# Cycles needed to reach the steady fluoride reservoir on ZrO2

I want to know how a ZrF4 layer left on ZrO2 evolves when fluorination and ligand exchange are repeated, and how many cycles a thick starting layer needs to come close to its steady thickness.

## Premises and conventions

One cycle is a fluorination step of duration $t$ followed by a ligand-exchange step. I write $x_n$ for the ZrF4 thickness left after $n$ complete cycles, so $x_0$ is the starting layer. All thicknesses, including the amount removed, are thicknesses of fluoride, not of oxide. My premises are:

1. The film is flat, and the oxide beneath it is not used up.
2. Fluorination follows $\mathrm{ZrO_2 + 4HF \to ZrF_4 + 2H_2O}$. It is limited by diffusion of HF through the fluoride, with a constant diffusivity $D$, a fixed concentration difference $\Delta c$ across the layer and a quasi-steady linear profile. The water leaves without hindering the reaction.
3. Each ligand-exchange step removes the same fluoride thickness $r>0$.
4. The starting layer has the same transport properties as the fluoride formed later.
5. The removal satisfies $r<\sqrt{Kt}$, with $K$ defined below.

## Fluorination

By premise 2 the HF flux through a layer of thickness $x$ is $D\,\Delta c/x$. If $v$ is the fluoride volume formed per HF molecule consumed, then

$$\frac{dx}{dt}=\frac{vD\,\Delta c}{x}=\frac{K}{2x},\qquad K=2vD\,\Delta c .$$

Hence $2x\,dx=K\,dt$. Integrating over one fluorination step, which begins at thickness $x_n$, gives the thickness

$$s_n=\sqrt{x_n^2+A},\qquad A=Kt .$$

## The cycle map and its steady state

Ligand exchange subtracts $r$, so

$$x_{n+1}=g(x_n),\qquad g(x)=\sqrt{x^2+A}-r .$$

Since $s_n\ge\sqrt{A}>r$, there is enough fluoride for the full removal in every cycle, and $x_{n+1}$ stays positive.

At a steady thickness $x^*$ I need $x^*+r=\sqrt{x^{*2}+A}$. Both sides are positive, so squaring loses nothing:

$$2rx^*+r^2=A\quad\Longrightarrow\quad x^*=\frac{A-r^2}{2r}.$$

Premise 5 makes this positive. The corresponding thickness after fluorination is

$$s^*=x^*+r=\frac{A+r^2}{2r}.$$

## Small deviations and the memory length

Let $d_n=x_n-x^*$. Subtracting the steady equation from the cycle map and using a difference of squares, I get

$$d_{n+1}=s_n-s^*=\frac{s_n^2-s^{*2}}{s_n+s^*}
=d_n\,\frac{x_n+x^*}{s_n+s^*}.$$

This relation holds for deviations of any size. As $d_n\to0$, the factor tends to

$$m=\frac{x^*}{s^*}=\frac{A-r^2}{A+r^2}=\frac{Kt-r^2}{Kt+r^2},\qquad 0<m<1 .$$

To first order in the deviation, $k$ further cycles therefore multiply it by $m^k$. I define the memory length $n_m$ as the number of cycles that reduces a small deviation by a factor $e$. From $m^{n_m}=e^{-1}$,

$$n_m=\frac{1}{\ln(1/m)} .$$

The fluoride formed in a cycle has the same memory. Its thickness is $y_n=s_n-x_n$, and its steady value is $r$. Since $s_n=x_{n+1}+r$,

$$y_n-r=d_{n+1}-d_n\simeq-(1-m)d_n$$

to first order. A surplus of residual fluoride thus lowers the conversion of oxide, and this deficit also shrinks by $m$ per cycle.

## Approach from a thick layer

Now let $x_0>x^*$. The ratio $x/\sqrt{x^2+A}$ increases with $x$, because its derivative is $A/(x^2+A)^{3/2}>0$. Therefore $x_n>m s_n$ whenever $x_n>x^*$, while $x^*=ms^*$. Adding these relations gives

$$m<\frac{x_n+x^*}{s_n+s^*}<1 .$$

The upper bound follows from $x_n<s_n$ and $x^*<s^*$. The deviation stays positive and decreases in every cycle. The sequence $x_n$ consequently has a limit, which must be a fixed point of the continuous map $g$; the steady equation has the single solution $x^*$, so $x_n\to x^*$.

I call the reservoir steady within a tolerance $\delta$ when $d_n\le\delta$, with $0<\delta<d_0$. Let $N$ be the first such cycle number. Repeated use of the lower bound gives $d_N>m^Nd_0$, and hence

$$N>n_m\ln\frac{d_0}{\delta}.$$

The memory length thus supplies a lower bound on the count from a thick layer. To bound the count from both sides, I look at the loss per cycle.

### Counting cycles by an integral

The net loss in a cycle that starts at $x$ is

$$h(x)=x-g(x)=r-y(x),\qquad y(x)=\sqrt{x^2+A}-x=\frac{A}{\sqrt{x^2+A}+x}.$$

The last form shows that $y$ falls as $x$ grows. A thicker layer forms less new fluoride, and its net loss per cycle approaches $r$ as $x\to\infty$. For $x>x^*$, $h$ is positive and increasing.

Write $h_n=h(x_n)=x_n-x_{n+1}$. On the interval from $x_{n+1}$ to $x_n$, whose length is $h_n$, $1/h\ge1/h_n$. Thus

$$\int_{x_{n+1}}^{x_n}\frac{dx}{h(x)}>1 .$$

For an upper bound I use $h''=-A/(x^2+A)^{3/2}<0$, which gives

$$\left(\frac1h\right)''=\frac{2h'^2}{h^3}-\frac{h''}{h^2}>0 .$$

So $1/h$ is convex and lies below its chord. The trapezoid under that chord yields

$$\int_{x_{n+1}}^{x_n}\frac{dx}{h(x)}<\frac{h_n}{2}\left(\frac1{h_n}+\frac1{h_{n+1}}\right)
=\frac12\left(1+\frac{h_n}{h_{n+1}}\right).$$

By the mean value theorem, $h_{n+1}=g(x_n)-g(x_{n+1})=g'(\xi)h_n$ for some $\xi>x^*$. Here $g'(\xi)=\xi/\sqrt{\xi^2+A}>m$, so

$$\int_{x_{n+1}}^{x_n}\frac{dx}{h(x)}<\frac12\left(1+\frac1m\right)=\frac{A}{A-r^2}.$$

Set $x_\delta=x^*+\delta$ and define

$$J=\int_{x_\delta}^{x_0}\frac{dx}{h(x)} .$$

The first $N-1$ cycles end above $x_\delta$, so adding the lower bounds on their integrals gives $N-1<J$ when $N>1$; for $N=1$ this follows from $J>0$. After $N$ cycles the thickness is at or below $x_\delta$, so adding the upper bounds gives $J<NA/(A-r^2)$. Together,

$$\left(1-\frac{r^2}{Kt}\right)J<N<J+1 .$$

### Evaluating the integral

I change the variable to $y$. From $(x+y)^2=x^2+A$ follow

$$x=\frac12\left(\frac Ay-y\right),\qquad dx=-\frac12\left(\frac{A}{y^2}+1\right)dy .$$

With $y_0=y(x_0)$ and $y_\delta=y(x_\delta)$, where $y_0<y_\delta<r$, reversing the limits absorbs the minus sign:

$$J=\frac12\int_{y_0}^{y_\delta}\frac{A/y^2+1}{r-y}\,dy .$$

The partial fractions are

$$\frac{1}{y^2(r-y)}=\frac1{ry^2}+\frac1{r^2y}+\frac1{r^2(r-y)} .$$

Integrating term by term gives

$$J=\frac12\left[\frac Ar\left(\frac1{y_0}-\frac1{y_\delta}\right)+\frac A{r^2}\ln\frac{y_\delta}{y_0}+\left(1+\frac A{r^2}\right)\ln\frac{r-y_0}{r-y_\delta}\right].$$

## Numerical illustration: ZrO2 under a thick ZrF4 layer

I take a model ZrO2 film that starts with 5 nm of ZrF4. Each fluorination lasts 20 s. I assume a parabolic constant $K=$ 0.05 nm²/s and a removal $r=$ 0.5 nm per cycle. The tolerance is $\delta=$ 0.05 nm. The results below belong to this model.

The growth parameter is $Kt=$ 1 nm², so $\sqrt{Kt}=$ 1 nm exceeds $r$, as premise 5 requires. The formulas give:

- steady residual fluoride: $x^*=$ 0.750 nm;
- contraction factor: $m=$ 0.600;
- memory length: $n_m=$ 1.96 cycles.

Iterating the full map from the thick layer gives the following residual thicknesses.

| Completed cycles $n$ | $x_n$ (nm) |
|---|---|
| 0 | 5 |
| 3 | 3.82 |
| 6 | 2.75 |
| 9 | 1.85 |
| 12 | 1.21 |
| 15 | 0.890 |
| 18 | 0.784 |

The first cycle forms 0.0990 nm of new fluoride, which is 19.8 % of the steady amount $r$. The thick layer therefore suppresses oxide conversion at the start.

The threshold is $x_\delta=$ 0.800 nm, and the iteration first reaches it after $N=$ 18 cycles. The integral is $J=$ 18.8, so the two-sided bound reads 14.1 $<N<$ 19.8, which the iterated count satisfies. The lower bound from the memory length alone is 8.70 cycles. The count from this thick layer is larger because the deviation shrinks by less than the factor $m$ suggests while the layer is thick: in the first cycle it is multiplied by 0.906, compared with $m=$ 0.600 close to the steady state.

The iterated count climbs in steps between its two integral bounds as the starting layer thickens, while the bound from the memory length alone rises ever more slowly and falls well below the count for thick layers. The count $N$ and the three bounds are plotted against the starting thickness $x_0$, with $K=$ 0.05 nm²/s, $t=$ 20 s, $r=$ 0.5 nm and $\delta=$ 0.05 nm held fixed.

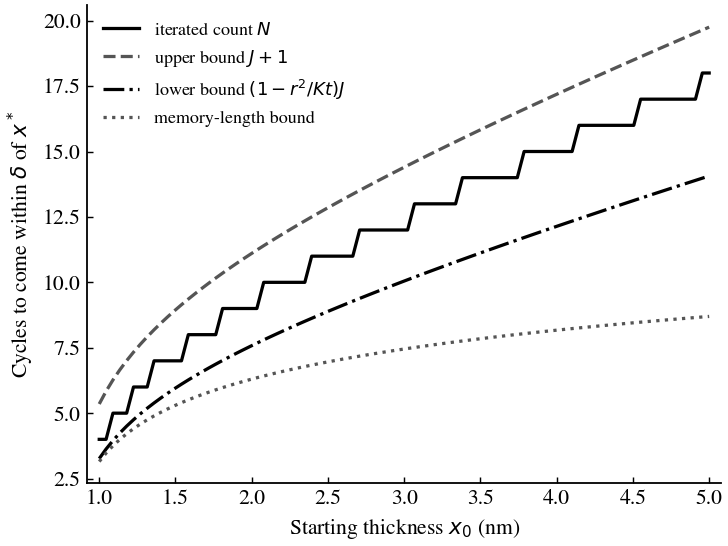

